# Which change shortens the reach of the drain?

**Problem.** A symmetric double-gate germanium channel has thickness $t_s=$ 8 nm and, on each side, a gate oxide of thickness $t_{ox}=$ 3 nm. Germanium has relative permittivity $\epsilon_s=$ 16.2 at 300 K (compiled value, Ioffe Institute). The oxide is a model layer standing in for ZrO$_2$, with an assumed relative permittivity $\epsilon_{ox}=$ 24. Predict how the scale length $L$ responds to each of these changes, made separately:

- **A.** Each oxide is thickened to 4 nm.
- **B.** The channel is thinned to 6 nm.
- **C.** The oxide permittivity is raised to an assumed 30, at fixed thickness.
- **D.** The permittivity is raised as in C, and the oxide is thickened so that its capacitance per area stays fixed.

## Where the length comes from

**Student:** D needs no work. The gate capacitance is the same, so $L$ must be the same.

**Lecturer:** That treats the oxide as a capacitor with a purely vertical field. Let us test it by keeping both field components. Let $\phi(x,y)$ be the change in potential caused by a higher drain voltage at fixed gate voltages. Here $x$ runs from the drain edge towards the source, and $y=0$ is mid-channel.

Our premises are:

- the charge density does not respond to $\phi$;
- both dielectrics are linear and isotropic;
- the gates are equipotentials covering all $x\ge 0$;
- the source is far away, so $\phi\to0$ as $x\to\infty$;
- nothing varies along the device width, and $\phi$ is even in $y$.

Then $\phi$ obeys Laplace's equation in each layer and vanishes on the gates. A decaying solution is $e^{-\kappa x}f(y)$, with

$$f=\cos\kappa y\ \text{(channel)},\qquad f=B\sin\!\big[\kappa(t_s/2+t_{ox}-|y|)\big]\ \text{(oxide)}.$$

**Student:** And the interface fixes $\kappa$?

**Lecturer:** Yes. Write $a=\kappa t_{ox}$ and $b=\kappa t_s/2$. Continuity of the potential and of the normal displacement gives

$$\cos b=B\sin a,\qquad \epsilon_s\sin b=\epsilon_{ox}B\cos a .$$

Eliminate $B$ and set $\kappa=\pi/L$:

$$\tan\frac{\pi t_{ox}}{L}\,\tan\frac{\pi t_s}{2L}=\frac{\epsilon_{ox}}{\epsilon_s}.$$

**Student:** That has many solutions. Why take the largest $L$?

**Lecturer:** It has the smallest $\kappa$, so it decays most slowly. As $\kappa$ rises from zero, the left side grows from zero to infinity before either angle passes $\pi/2$. The first root therefore has $0<a,b<\pi/2$, and its $f$ is positive between the gates.

The modes are orthogonal with weight $\epsilon(y)$. The amplitude of the first mode is thus proportional to $\int\epsilon f\,\phi(0,y)\,dy$, which is positive if the edge potential is nonnegative and not zero everywhere. Far from the drain, $\phi$ then decays as $e^{-\pi x/L}$.

## Signs by reasoning

**Student:** Then give me the signs without solving the equation.

**Lecturer:** Hold $\kappa$ at its old value and see which side of the equation becomes too large.

- **A:** A thicker oxide raises the left side. The root $\kappa$ must fall, so $L$ rises.
- **B:** A thinner channel lowers the left side. The root rises, so $L$ falls.
- **C:** A higher $\epsilon_{ox}$ raises the right side. The root rises, so $L$ falls.

For D, fixed capacitance means $t_{ox}=c\,\epsilon_{ox}$ with $c$ constant. Divide the equation by $\epsilon_{ox}$:

$$\frac{\tan(\kappa c\,\epsilon_{ox})}{\epsilon_{ox}}\tan\frac{\kappa t_s}{2}=\frac1{\epsilon_s}.$$

Since $\tan u/u$ increases on $0<u<\pi/2$, the left side rises with $\epsilon_{ox}$. The root falls and $L$ **rises**.

**Student:** So equal capacitance does not mean equal $L$. My argument replaced $\tan a$ by $a$.

**Lecturer:** Exactly. With that replacement $\epsilon_{ox}$ cancels, and your answer follows. The physical thickness enters through the rest of the tangent.

## Sizes by reasoning

**Student:** A sign is cheap. How large are the effects?

**Lecturer:** Take the logarithm of the equation and differentiate. With

$$p=\frac{2a}{\sin 2a},\qquad q=\frac{2b}{\sin 2b},$$

and using $d\ln a=d\ln t_{ox}-d\ln L$ and $d\ln b=d\ln t_s-d\ln L$, we get

$$d\ln L=\frac{p\,d\ln t_{ox}+q\,d\ln t_s-d\ln\epsilon_{ox}+d\ln\epsilon_s}{p+q}.$$

The function $u/\sin u$ exceeds 1 and increases on $0<u<\pi$. Hence $p,q>1$. Along all four changes $t_{ox}\le t_s/2$, so $a\le b$ and $p\le q$. This bounds the logarithmic slopes:

- **A:** $p/(p+q)$ lies between 0 and $1/2$. The ratio of new to old $L$ is between 1 and 1.15.
- **B:** $q/(p+q)$ lies between $1/2$ and 1. The ratio is between 0.750 and 0.866.
- **C:** $-1/(p+q)$ lies between $-1/2$ and 0. The ratio is between 0.894 and 1.
- **D:** $(p-1)/(p+q)$ lies between 0 and $1/2$. The ratio is between 1 and 1.12.

## Calculation

**Student:** Now solve it. I want to see whether the bounds survive.

**Lecturer:** The starting stack has $L_0=$ 12.5 nm. In D the oxide becomes 3.75 nm thick. I also compare the factor $e^{-\pi d/L}$ at a distance $d=$ 20 nm from the drain edge.

| Change | New $L$ (nm) | $L/L_0$ | Decay factor, new/old |
|---|---|---|---|
| A: thicker oxide | 14.2 | 1.14 | 1.85 |
| B: thinner channel | 10.7 | 0.854 | 0.424 |
| C: higher permittivity, same thickness | 11.8 | 0.945 | 0.744 |
| D: higher permittivity, same capacitance | 13.0 | 1.04 | 1.21 |

All four ratios lie inside their bounds. A and B can be checked by hand: both end with $t_{ox}=t_s/2$, where the equation becomes $\tan^2 b=\epsilon_{ox}/\epsilon_s$ and

$$L=\frac{\pi t_s}{2\arctan\sqrt{\epsilon_{ox}/\epsilon_s}}.$$

**Student:** C shortens $L$. If I keep raising the permittivity at fixed thickness, can I make $L$ as short as I like?

**Lecturer:** No. The first root has both angles below $\pi/2$, so

$$L>\max(t_s,\,2t_{ox}).$$

As $\epsilon_{ox}\to\infty$, the root moves up to the point where the first tangent diverges, and $L$ approaches this bound. For the starting thicknesses the bound is 8 nm, set by the channel. To go below it, you must thin the channel.

How does $L$ respond if we keep raising $\epsilon_{ox}$, first at fixed oxide thickness and then at fixed oxide capacitance? The plot shows both cases for $t_s=$ 8 nm and $\epsilon_s=$ 16.2, starting from the same stack with $t_{ox}=$ 3 nm and $\epsilon_{ox}=$ 24. The curves separate from the start: at fixed thickness $L$ falls but stays above the bound, while at fixed capacitance it rises.

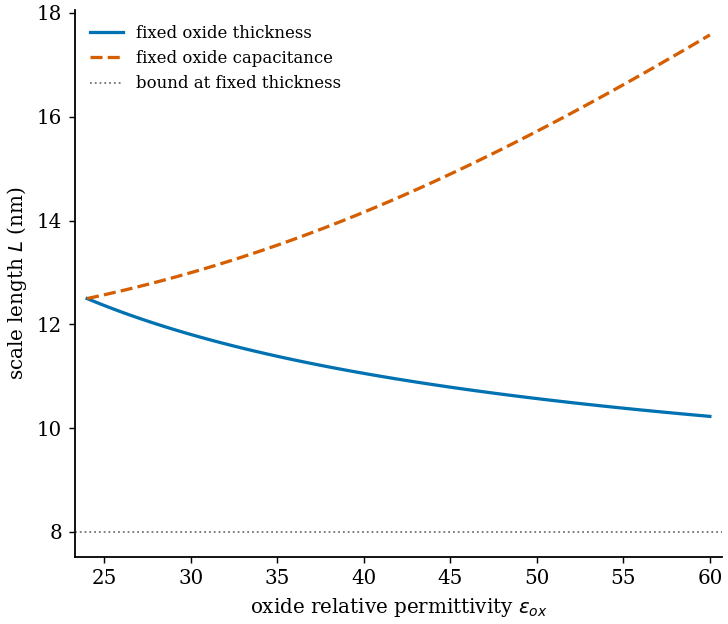

**Student:** So I should ask for two numbers from an oxide: its capacitance and its physical thickness.

**Lecturer:** Yes, and D shows why: at equal capacitance, the thicker oxide of higher permittivity lets the drain potential reach farther, with $L$ going from 12.5 nm to 13.0 nm in this model stack.